Dear colleague,

Four laws for the time to breakdown of the dielectric between a via and a neighbouring line, once adjusted to give the same lifetime and the same logarithmic slope at your stress field, predict lifetimes at any lower field in a fixed order. The $E$ model gives the shortest, followed by the $\sqrt{E}$ model, the power law and the $1/E$ model. This result rests on four premises.

The first premise is that the dielectric is characterised by one field magnitude $E=V/d>0$, where $V$ is the voltage between via and line and $d$ is their spacing. The field is constant in time during a test or during use, and the temperature, the geometry and the material are the same at every field.

The second premise is that the lifetime $t(E)$ is the time by which a fixed fraction of nominally identical structures has broken down, the fraction being the same for every field and every model. I describe its field dependence by the slope
\begin{equation}
\gamma(E)=-\frac{d\ln t}{dE}.
\label{eq:slope}
\end{equation}
Logarithms are natural unless written $\log_{10}$. The unit in which $t$ is expressed adds a constant to $\ln t$ and so drops out of the derivative. The slope has the dimension of an inverse field and is positive when a higher field shortens the life. If you read a slope in decades per unit field, multiply it by $\ln 10$ to obtain $\gamma$.

The third premise is that the candidate laws are
\begin{equation}
\begin{aligned}
t_{1}(E)&=A_{1}\exp(-aE) && \text{($E$ model)},\\
t_{1/2}(E)&=A_{1/2}\exp(-b\sqrt{E}) && \text{($\sqrt{E}$ model)},\\
t_{0}(E)&=A_{0}\,(E/E_{\mathrm{ref}})^{-n} && \text{(power law)},\\
t_{-1}(E)&=A_{-1}\exp(G/E) && \text{($1/E$ model)},
\end{aligned}
\label{eq:laws}
\end{equation}
and that each is applied with the same constants over the whole range of fields considered. In particular, the prefactors $A_p$ do not depend on the field. The index $p$ is the power of $E$ in the exponent, with $p=0$ assigned to the power law. The reference field $E_{\mathrm{ref}}$ is arbitrary, since a change of it can be absorbed in $A_0$. Each law therefore has two free constants.

The fourth premise is the matching. At the stress field $E_s$ all four laws have the same lifetime $t_s$ and the same positive slope $\gamma_s$:
\begin{equation}
t_p(E_s)=t_s,\qquad \gamma_p(E_s)=\gamma_s>0 .
\label{eq:match}
\end{equation}
Here $\gamma_p$ is the slope \eqref{eq:slope} of the law $t_p$. I measure the field and the slope by the two pure numbers
\begin{equation}
u=\frac{E}{E_s},\qquad \Lambda=\gamma_sE_s>0 ,
\label{eq:scaled}
\end{equation}
so that an extrapolation to a lower field means $0<u<1$. By the first premise $u=V/V_s$, where $V_s$ is the stress voltage, and $\Lambda$ is the value of $-d\ln t/d\ln V$ at $V_s$. The spacing cancels from both. You can thus obtain $u$ and $\Lambda$ from voltages and times, and multiplying every field by a common enhancement factor changes neither of them.

The two conditions \eqref{eq:match} fix the two constants of each law. For the $E$ model, $\ln t_1=\ln A_1-aE$, so the slope is $\gamma_1=a$ at every field. The slope condition gives $a=\gamma_s$, and the lifetime condition then gives $A_1=t_se^{\Lambda}$. Dividing $t_1(E)$ by $t_1(E_s)$ removes the prefactor and leaves
\begin{equation}
\ln\frac{t_1}{t_s}=a\,(E_s-E)=\Lambda\,(1-u).
\label{eq:E}
\end{equation}

For the $\sqrt{E}$ model, differentiation of $-b\sqrt{E}$ gives $\gamma_{1/2}=b/(2\sqrt{E})$. The slope condition requires $b=2\gamma_s\sqrt{E_s}$. Hence $b\sqrt{E_s}=2\Lambda$, the prefactor is $A_{1/2}=t_se^{2\Lambda}$, and
\begin{equation}
\ln\frac{t_{1/2}}{t_s}=b\left(\sqrt{E_s}-\sqrt{E}\right)=2\Lambda\left(1-\sqrt{u}\right).
\label{eq:root}
\end{equation}

For the power law, differentiation of $-n\ln(E/E_{\mathrm{ref}})$ gives $\gamma_0=n/E$. The slope condition requires $n=\gamma_sE_s$, so $\Lambda$ is itself the exponent of the matched power law. The prefactor is $A_0=t_s(E_s/E_{\mathrm{ref}})^{\Lambda}$, and
\begin{equation}
\ln\frac{t_0}{t_s}=-n\ln\frac{E}{E_s}=-\Lambda\ln u .
\label{eq:power}
\end{equation}

For the $1/E$ model, differentiation of $G/E$ gives $\gamma_{-1}=G/E^2$. The slope condition requires $G=\gamma_sE_s^2$. Hence $G/E_s=\Lambda$, the prefactor is $A_{-1}=t_se^{-\Lambda}$, and
\begin{equation}
\ln\frac{t_{-1}}{t_s}=G\left(\frac{1}{E}-\frac{1}{E_s}\right)=\Lambda\left(\frac{1}{u}-1\right).
\label{eq:inverse}
\end{equation}
No free constant remains in any of the four laws. Each predicts a logarithmic gain in lifetime equal to the common factor $\Lambda$ times a function of $u$.

To compare these functions, insert the matched constants into the four slopes. They become $\gamma_s$, $\gamma_su^{-1/2}$, $\gamma_su^{-1}$ and $\gamma_su^{-2}$, which are the cases $p=1$, $1/2$, $0$ and $-1$ of one formula:
\begin{equation}
\gamma_p(E)=\gamma_s\,u^{p-1}.
\label{eq:family}
\end{equation}
I take this formula, with $t_p(E_s)=t_s$, as the definition of a matched law for any real $p$. Integrating the definition \eqref{eq:slope} from $E$ to $E_s$ gives, for any lifetime law with a continuous slope,
\begin{equation}
\ln\frac{t(E)}{t(E_s)}=\int_E^{E_s}\gamma(E')\,dE' .
\label{eq:area}
\end{equation}
With the slope \eqref{eq:family} and the substitution $E'=vE_s$ this becomes
\begin{equation}
\ln\frac{t_p}{t_s}=\Lambda f_p(u),\qquad
f_p(u)=\int_u^1v^{p-1}\,dv=
\begin{cases}
(1-u^p)/p, & p\neq0,\\
-\ln u, & p=0.
\end{cases}
\label{eq:fp}
\end{equation}
The four values of $p$ reproduce Eqs.~\eqref{eq:E} to \eqref{eq:inverse}. Since $u^p=1+p\ln u+O(p^2)$ at fixed $u$, the quotient $(1-u^p)/p$ tends to $-\ln u$ as $p\to0$. The power law is therefore the member $p=0$ of a continuous family, in agreement with the index I gave it.

The order now follows from one subtraction. For two indices $q<p$,
\begin{equation}
f_q(u)-f_p(u)=\int_u^1v^{q-1}\left(1-v^{p-q}\right)dv .
\label{eq:difference}
\end{equation}
Let $0<u<1$. Inside the range of integration $0<v<1$, and a positive power of such a number is less than 1. Both factors of the integrand are then positive, and so is the integral. Thus $f_p(u)$ decreases strictly as $p$ increases. Applying this to the neighbouring pairs among $p=1$, $1/2$, $0$, $-1$ gives
\begin{equation}
0<1-u<2\left(1-\sqrt{u}\right)<-\ln u<\frac{1}{u}-1,\qquad 0<u<1 .
\label{eq:chain}
\end{equation}
Multiplication by $\Lambda$ preserves these inequalities because $\Lambda>0$; this is the step that uses the sign of $\gamma_s$. The exponential function is strictly increasing and preserves them as well. We arrive at
\begin{equation}
t_s<t_1(E)<t_{1/2}(E)<t_0(E)<t_{-1}(E),\qquad 0<E<E_s .
\label{eq:order}
\end{equation}
Under the four premises this holds for every $t_s>0$, every $\gamma_s>0$ and every use field below the stress field. Equation~\eqref{eq:area} shows the reason: the logarithmic gain in lifetime is the area under the slope curve between the use field and the stress field. All four slope curves have the value $\gamma_s$ at $E_s$. Towards lower fields the slope of the $E$ model stays constant, and the other three rise, the faster the smaller $p$ is.

The three gaps in Eq.~\eqref{eq:chain} have closed forms, which give a second proof and let you compute the ratios of the predictions. Define $\varphi(y)=y-1-\ln y$ for $y>0$. Its derivative $1-1/y$ is negative for $y<1$ and positive for $y>1$, and $\varphi(1)=0$. Hence $\varphi(y)>0$ for every $y\neq1$. Subtracting neighbouring terms, and using $\ln u=2\ln\sqrt{u}$ in the second line and $\ln u=-\ln(1/u)$ in the third, I find
\begin{equation}
\begin{aligned}
f_{1/2}-f_1&=1-2\sqrt{u}+u=\left(1-\sqrt{u}\right)^2,\\
f_0-f_{1/2}&=2\sqrt{u}-2-\ln u=2\varphi\!\left(\sqrt{u}\right),\\
f_{-1}-f_0&=\frac{1}{u}-1+\ln u=\varphi(1/u).
\end{aligned}
\label{eq:gaps}
\end{equation}
Each right-hand side is positive for every positive $u\neq1$, including $u>1$. The four lifetime curves therefore touch at the stress field without crossing. If you test above $E_s$, all four predictions are shorter than $t_s$, since $f_p(u)<0$ there, but among themselves they keep the order of Eq.~\eqref{eq:order}.

By Eq.~\eqref{eq:fp}, the ratio of any two predictions is
\begin{equation}
\frac{t_q}{t_p}=\exp\left\{\Lambda\left[f_q(u)-f_p(u)\right]\right\},
\label{eq:ratio}
\end{equation}
which does not contain $t_s$. Differentiating Eq.~\eqref{eq:difference} with respect to its lower limit gives
\begin{equation}
\frac{d}{du}\left(f_q-f_p\right)=-u^{q-1}\left(1-u^{p-q}\right)<0,\qquad q<p,\quad 0<u<1 .
\label{eq:growth}
\end{equation}
Every ratio \eqref{eq:ratio} with $q<p$ thus grows steadily as the use field is lowered, and at a fixed use field it grows with $\Lambda$. As $u\to0$, $f_1$ tends to 1 and $f_{1/2}$ tends to 2, whereas $f_0$ and $f_{-1}$ increase without bound. The $E$ model and the $\sqrt{E}$ model consequently have the finite ceilings $t_se^{\Lambda}$ and $t_se^{2\Lambda}$, and the other two laws have none.

Near the stress field the gaps open quadratically. Put $x=-\ln u$ and substitute $v=e^{-y}$ in Eq.~\eqref{eq:fp}. Expanding the exponential and integrating term by term gives
\begin{equation}
f_p=\int_0^xe^{-py}\,dy=x-\frac{p\,x^2}{2}+\frac{p^2x^3}{6}+O(x^4).
\label{eq:series}
\end{equation}
The linear term is the same for all $p$, as the matching demands. It cancels from Eq.~\eqref{eq:ratio} and leaves
\begin{equation}
\ln\frac{t_q}{t_p}=\frac{\Lambda}{2}\,(p-q)\,x^2+O(x^3).
\label{eq:near}
\end{equation}
What distinguishes the laws in your stress data is therefore the curvature of $\ln t$ as a function of field. Suppose that you want a test field below $E_s$ at which the two lowest predictions differ by a chosen factor $K>1$. The first line of Eq.~\eqref{eq:gaps} and Eq.~\eqref{eq:ratio} give the condition $\Lambda(1-\sqrt{u})^2=\ln K$. Its solution with $0<u<1$ is
\begin{equation}
u_K=\left(1-\sqrt{\frac{\ln K}{\Lambda}}\right)^2,\qquad \ln K<\Lambda .
\label{eq:uK}
\end{equation}
By Eqs.~\eqref{eq:order} and \eqref{eq:growth}, at any field below $u_KE_s$ each of the other three laws predicts more than $K$ times the lifetime of the $E$ model.

The order of the lifetimes also fixes the order of the fields that a lifetime target permits. Let the required lifetime be $t_r>t_s$, and define
\begin{equation}
\ell=\frac{1}{\Lambda}\ln\frac{t_r}{t_s}>0 .
\label{eq:ell}
\end{equation}
Since $df_p/du=-u^{p-1}<0$, each lifetime falls strictly with rising field. The law $p$ therefore meets the target at fields up to $E_p^*=u_p^*E_s$, where $f_p(u_p^*)=\ell$. Solving this equation for the four laws gives
\begin{equation}
u_1^*=1-\ell,\qquad
u_{1/2}^*=\left(1-\frac{\ell}{2}\right)^2,\qquad
u_0^*=e^{-\ell},\qquad
u_{-1}^*=\frac{1}{1+\ell}.
\label{eq:allowed}
\end{equation}
The first formula requires $\ell<1$ and the second $\ell<2$. Outside these ranges the target is at or above the ceiling of the model concerned, and no positive field meets it. For $q<p$, whenever both solutions exist, Eq.~\eqref{eq:difference} gives $f_q(u_p^*)>f_p(u_p^*)=\ell=f_q(u_q^*)$. As $f_q$ is a decreasing function of $u$, it follows that $u_p^*<u_q^*$. For $0<\ell<1$ all four solutions exist, and
\begin{equation}
0<E_1^*<E_{1/2}^*<E_0^*<E_{-1}^*<E_s .
\label{eq:fieldorder}
\end{equation}
A use field that meets the target under the $E$ model thus meets it under the other three laws.

If you match the laws to lifetimes at two stress fields, the fourth premise has to be replaced. Let all four pass through $t_s$ at $E_s$ and through $t_w>t_s$ at the lower stress field $wE_s$, with $0<w<1$, and write $D=\ln(t_w/t_s)>0$. The algebra leading to Eq.~\eqref{eq:fp} holds for any value of the slope at $E_s$, so each law keeps that form, now with a factor $\Lambda_p$ of its own. The second point requires $\Lambda_pf_p(w)=D$, and hence
\begin{equation}
\ln\frac{t_p}{t_s}=D\,\frac{f_p(u)}{f_p(w)} .
\label{eq:twopoint}
\end{equation}
For $u<1$ the numerator and the denominator both decrease with $p$, so the order needs a new argument. For $0<z_1<1<z_2$ define
\begin{equation}
Q_p(z_1,z_2)=\frac{\int_{z_1}^1z^{p-1}\,dz}{\int_1^{z_2}z^{p-1}\,dz}.
\label{eq:Q}
\end{equation}
Both integrals are positive. Raising $p$ lowers the integrand of the numerator, where $z<1$, and raises that of the denominator, where $z>1$. Thus $Q_p$ decreases strictly with $p$.

For a field below both stress fields, $u<w$, split the integral $f_p(u)$ at $v=w$. The part from $w$ to 1 is $f_p(w)$ and contributes $D$ to Eq.~\eqref{eq:twopoint}. In the remaining quotient substitute $v=wz$, so that a factor $w^p$ cancels between numerator and denominator. For a field between the stress fields, $w<u<1$, split $f_p(w)$ at $v=u$, divide numerator and denominator by $f_p(u)$, and substitute $v=uz$, so that a factor $u^p$ cancels. The two results are
\begin{equation}
\ln\frac{t_p}{t_s}=
\begin{cases}
D\left[1+Q_p(u/w,\,1/w)\right], & 0<u<w,\\[4pt]
D\left[1+Q_p(w/u,\,1/u)\right]^{-1}, & w<u<1.
\end{cases}
\label{eq:twocases}
\end{equation}
The first expression decreases with $p$ and the second increases with $p$. The order \eqref{eq:order} therefore survives for an extrapolation below both stress fields, and it is reversed for an interpolation between them.

Returning to the matching \eqref{eq:match}, I can state a condition under which the four predictions enclose the lifetime given by some other law. Let $t(E)$ have a continuous slope $\gamma$ and satisfy $t(E_s)=t_s$. Integrating bounds on the slope by means of Eq.~\eqref{eq:area} shows that
\begin{equation}
\gamma_s\le\gamma(E')\le\gamma_s\left(\frac{E_s}{E'}\right)^2\ \text{for all } E\le E'\le E_s
\quad\Longrightarrow\quad
t_1(E)\le t(E)\le t_{-1}(E).
\label{eq:bracket}
\end{equation}
This condition on the slope is an additional premise, which does not follow from the matching. The law with $p=2$, for example, has the same $t_s$ and $\gamma_s$, yet $f_1-f_2=(1-u)^2/2>0$, so it predicts a shorter life than the $E$ model. You may use the $E$ model as a lower bound on the life of your structure if you have grounds to hold that the slope does not fall below $\gamma_s$ between the stress field and the use field.

For the numerical illustration, take a via-to-line spacing stressed at $E_s=5$~MV/cm and used at $E=0.8$~MV/cm, so that $u=0.16$. I treat it as a model system with an assumed spacing $d=20$~nm, an assumed lifetime under stress $t_s=300$~s and an assumed slope $\gamma_s=3$~cm/MV. The results below belong to this model. The stress and use voltages are 10~V and 1.60~V, and Eq.~\eqref{eq:scaled} gives $\Lambda=15$. The matched power law thus has $n=15$, and the matched $1/E$ model has $G=75$~MV/cm.

Let the required lifetime be 10 years, with one year (yr) counted as 31557600~s. Equation~\eqref{eq:ell} gives $\ell=0.924$, which is less than 1, so all four permitted fields exist. Equations~\eqref{eq:fp} and \eqref{eq:allowed} yield the following values.

\begin{center}
\begin{tabular}{lcccc}
\hline
Model & $f_p(u)$ & $\log_{10}(t_p/t_s)$ & $\log_{10}(t_p/\mathrm{yr})$ & $E_p^*$ (MV/cm)\\
\hline
$E$ & 0.840 & 5.47 & 0.45 & 0.378\\
$\sqrt{E}$ & 1.20 & 7.82 & 2.80 & 1.45\\
Power law & 1.83 & 11.94 & 6.92 & 1.98\\
$1/E$ & 5.25 & 34.20 & 29.18 & 2.60\\
\hline
\end{tabular}
\end{center}

Every column rises from top to bottom, as Eqs.~\eqref{eq:chain}, \eqref{eq:order} and \eqref{eq:fieldorder} require. Although the four laws agree in lifetime and slope under stress, their predictions at the use field span 28.7 decades. The $E$ model gives 2.82 years and misses the target. The $\sqrt{E}$ model gives 624 years, longer by the factor $\exp[\Lambda(1-\sqrt{u})^2]=221$, and meets it, as do the power law and the $1/E$ model.

How far must the field be lowered before each law meets the target? The plot shows the four lifetimes against the field for $t_s=300$~s and $\Lambda=15$: they touch at $E_s=5$~MV/cm and fan out towards lower fields in the order of Eq.~\eqref{eq:order}. The $1/E$ model reaches the required 10 years at 2.60~MV/cm, the power law at 1.98~MV/cm and the $\sqrt{E}$ model at 1.45~MV/cm, whereas the $E$ model does so only at 0.378~MV/cm, below both the plotted range and the use field.

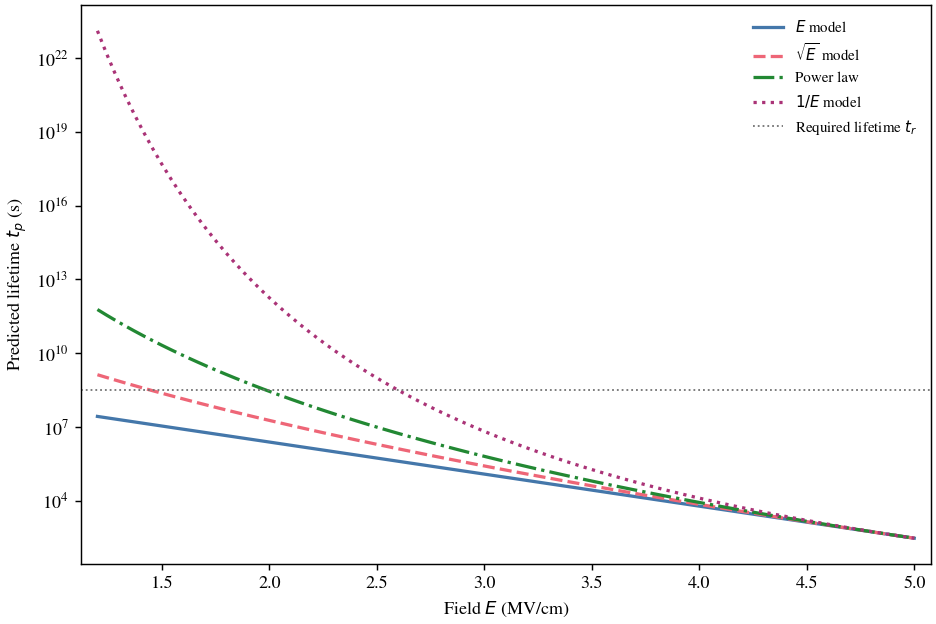

Whether this spacing meets its target therefore turns on the choice between the $E$ model and the other three. For $K=2$, Eq.~\eqref{eq:uK} places the test that separates them at 3.08~MV/cm, or 6.16~V. There the $E$ model tells you to expect a lifetime of 26.3 hours, the $\sqrt{E}$ model 52.7 hours, and the power law and the $1/E$ model longer still.